## What is to be found

A small volume $V$ of liquid bridges a sphere of radius $R$ and a flat wafer. The sphere's lowest point is a distance $D$ above the wafer. We seek the force $F$ with which the bridge pulls the two solids together, counted positive for attraction, while $D$ changes and $V$ stays fixed.

**Premises**

1. Sphere and wafer are rigid and smooth, and the bridge is symmetric about the vertical axis through the sphere's centre.
2. $V>0$ is constant: no liquid evaporates, condenses or leaks away.
3. The liquid has constant surface tension $\gamma$. The contact angles, measured through the liquid, are $t_1$ on the sphere and $t_2$ on the wafer. They keep their values as the contact lines move, and $\cos t_1+\cos t_2>0$.
4. The liquid is at rest and continuous, and its weight is left out. Its pressure is therefore uniform.
5. The bridge is thin. With $r_0$ the radius of the wetted disc, $D\ll r_0\ll R$. We keep the leading order in these ratios at fixed contact angles.

## Step 1: The shape of the gap

At distance $r$ from the axis, the sphere's surface lies $R-\sqrt{R^2-r^2}$ above its lowest point. For $r\ll R$ the leading term is $r^2/(2R)$, so the local gap is

$$h(r)=D+\frac{r^2}{2R}.$$

Let $H=h(r_0)$ be the gap at the edge of the bridge. Then

$$H=D+\frac{r_0^2}{2R},\qquad\text{so}\qquad r_0^2=2R(H-D).$$

Dividing the first relation by $r_0$ gives $H/r_0=D/r_0+r_0/(2R)$. Both terms are small by premise 5, so $H\ll r_0$.

> **Predict:** The volume is fixed. If the sphere is lifted, what happens to $r_0$ and to $H$?

## Step 2: Fixed volume sets the edge height

Add up cylindrical shells of liquid from the axis to the edge:

$$V=\int_0^{r_0}2\pi r\left(D+\frac{r^2}{2R}\right)dr=\pi r_0^2D+\frac{\pi r_0^4}{4R}.$$

The curved meniscus changes this volume by an amount of order $r_0H^2$, because its width is of order $H$. The volume itself is of order $r_0^2H$, so the relative change is of order $H/r_0$ and drops out at leading order.

Insert $r_0^2=2R(H-D)$:

$$V=2\pi RD(H-D)+\pi R(H-D)^2=\pi R(H-D)(H+D)=\pi R(H^2-D^2).$$

Since $H$ is positive,

$$H=\sqrt{D^2+\frac{V}{\pi R}}.$$

**Answer to the prediction:** $H$ grows with $D$. Its rate of growth is $dH/dD=D/H<1$, so $H-D$ shrinks, and $r_0$ shrinks with it.

## Step 3: The curvature of the meniscus

Because $r_0\ll R$, the two solid surfaces are parallel at leading order near the edge. Look at the meniscus in a vertical plane through the axis. Two curvatures enter the Laplace pressure: that of the profile, of order $1/H$, and that around the axis, of order $1/r_0$. At leading order the first remains.

Uniform pressure then makes the profile a circular arc of some radius $\rho$. Follow it upward from the wafer, with arc length $s$, and let $\phi$ be the angle of its tangent from the outward horizontal direction.

> **Predict:** What is $\phi$ at the wafer, and what is it at the sphere?

The liquid lies on the inner side. The contact angle $t_2$ is measured from the inward direction, so the arc starts at $\phi=\pi-t_2$. At the top, the same measurement along the reversed tangent gives $\phi=t_1$. The arc bulges into the liquid, so $d\phi/ds=-1/\rho$. With $dz=\sin\phi\,ds$, the height spanned is

$$H=-\rho\int_{\pi-t_2}^{t_1}\sin\phi\,d\phi=\rho(\cos t_1+\cos t_2).$$

The air pressure exceeds the liquid pressure by

$$\Delta p=\frac{\gamma}{\rho}=\frac{\gamma(\cos t_1+\cos t_2)}{H}.$$

## Step 4: From pressure to force

A uniform air pressure over the whole closed surface of the sphere has zero resultant. What remains is the deficit $\Delta p$ over the wetted cap. Its vertical resultant is $\Delta p$ times the projected area $\pi r_0^2$, directed toward the wafer.

Surface tension also pulls along the contact line, with a vertical force of at most $2\pi r_0\gamma$. Compared with the pressure force, this is at most

$$\frac{2\pi r_0\gamma}{\pi r_0^2\Delta p}=\frac{2H}{r_0(\cos t_1+\cos t_2)},$$

which vanishes at leading order. Hence

$$F=\pi r_0^2\Delta p=2\pi R(H-D)\,\frac{\gamma(\cos t_1+\cos t_2)}{H}.$$

Divide $H-D$ by $H$ and insert the result of Step 2:

$$\boxed{F=2\pi R\gamma(\cos t_1+\cos t_2)\left[1-\frac{D}{\sqrt{D^2+V/(\pi R)}}\right]}$$

## Step 5: Check by energy

> **Predict:** If the sphere is lifted slowly by $dD$, which surface energy must the work $F\,dD$ supply?

Lifting shrinks the wetted discs. By Young's equation, wetting a unit area of solid with contact angle $t$ lowers the surface energy by $\gamma\cos t$. The leading energy is therefore

$$U=-\pi r_0^2\gamma(\cos t_1+\cos t_2)=-2\pi R\gamma(\cos t_1+\cos t_2)(H-D),$$

up to a constant. At fixed $V$, $dH/dD=D/H$, so

$$F=\frac{dU}{dD}=2\pi R\gamma(\cos t_1+\cos t_2)\left(1-\frac{D}{H}\right),$$

the same force as before.

The meniscus area adds an energy $2\pi k\gamma r_0H$, where $k$ is the ratio of arc length to $H$ and depends on the contact angles alone. From $r_0^2=2R(H-D)$ follows $dr_0/dD=-r_0/(2H)$, so

$$\frac{d(r_0H)}{dD}=r_0\left(\frac{D}{H}-\frac12\right).$$

This contribution to the force is of order $\gamma r_0$, while the leading force is of order $\gamma r_0^2/H$. Their ratio is of order $H/r_0$, in agreement with the order kept.

## Step 6: What the formula says at contact

> **Predict:** At $D=0$, does a bridge of four times the volume pull harder?

Set $D=0$ with $V>0$:

$$F_0=2\pi R\gamma(\cos t_1+\cos t_2).$$

The volume has dropped out. At contact $r_0^2=2RH$, so the wetted area grows in proportion to $H$, while $\Delta p$ falls as $1/H$. Their product stays constant.

Volume does matter once the gap opens. The force is half of $F_0$ when $H=2D$, that is, when $D^2+V/(\pi R)=4D^2$:

$$D_{1/2}=\sqrt{\frac{V}{3\pi R}}.$$

Four times the volume doubles this distance.

## Numerical illustration

Consider a model of a polystyrene sphere on an oxide-covered wafer with a water bridge. The sphere's diameter is 10 µm, so $R$ = 5 µm. The bridge volume is 0.01 µm³. The assumed parameters are a surface tension of 0.07 N/m and contact angles of 80° on the sphere and 20° on the wafer. The force is evaluated at contact and at a gap of 10 nm.

| Quantity | At contact | At the open gap |
|---|---:|---:|
| Edge height $H$ (nm) | 25.2 | 27.1 |
| Wetted radius $r_0$ (nm) | 502 | 414 |
| $H/r_0$ | 0.0502 | 0.0656 |
| $r_0/R$ | 0.100 | 0.0828 |
| Pressure deficit $\Delta p$ (Pa) | 3.09 × 10⁶ | 2.87 × 10⁶ |
| Force $F$ (N) | 2.45 × 10⁻⁶ | 1.55 × 10⁻⁶ |

Opening the gap leaves a fraction 0.632 of the contact force. In this model the force reaches half its contact value at $D_{1/2}$ = 14.6 nm.

Step 6 is illustrated by plotting the force $F$ against the gap $D$ for the bridge volume of 0.01 µm³ and for four times that volume. The radius $R$ = 5 µm, the surface tension of 0.07 N/m and the contact angles of 80° on the sphere and 20° on the wafer are held fixed. Both curves start from the same contact force $F_0$, but the larger bridge loses its pull more slowly and falls to $F_0/2$ at twice the gap.

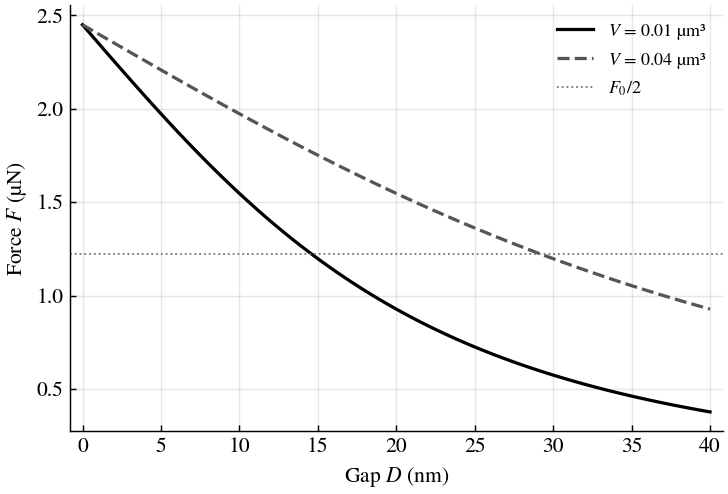

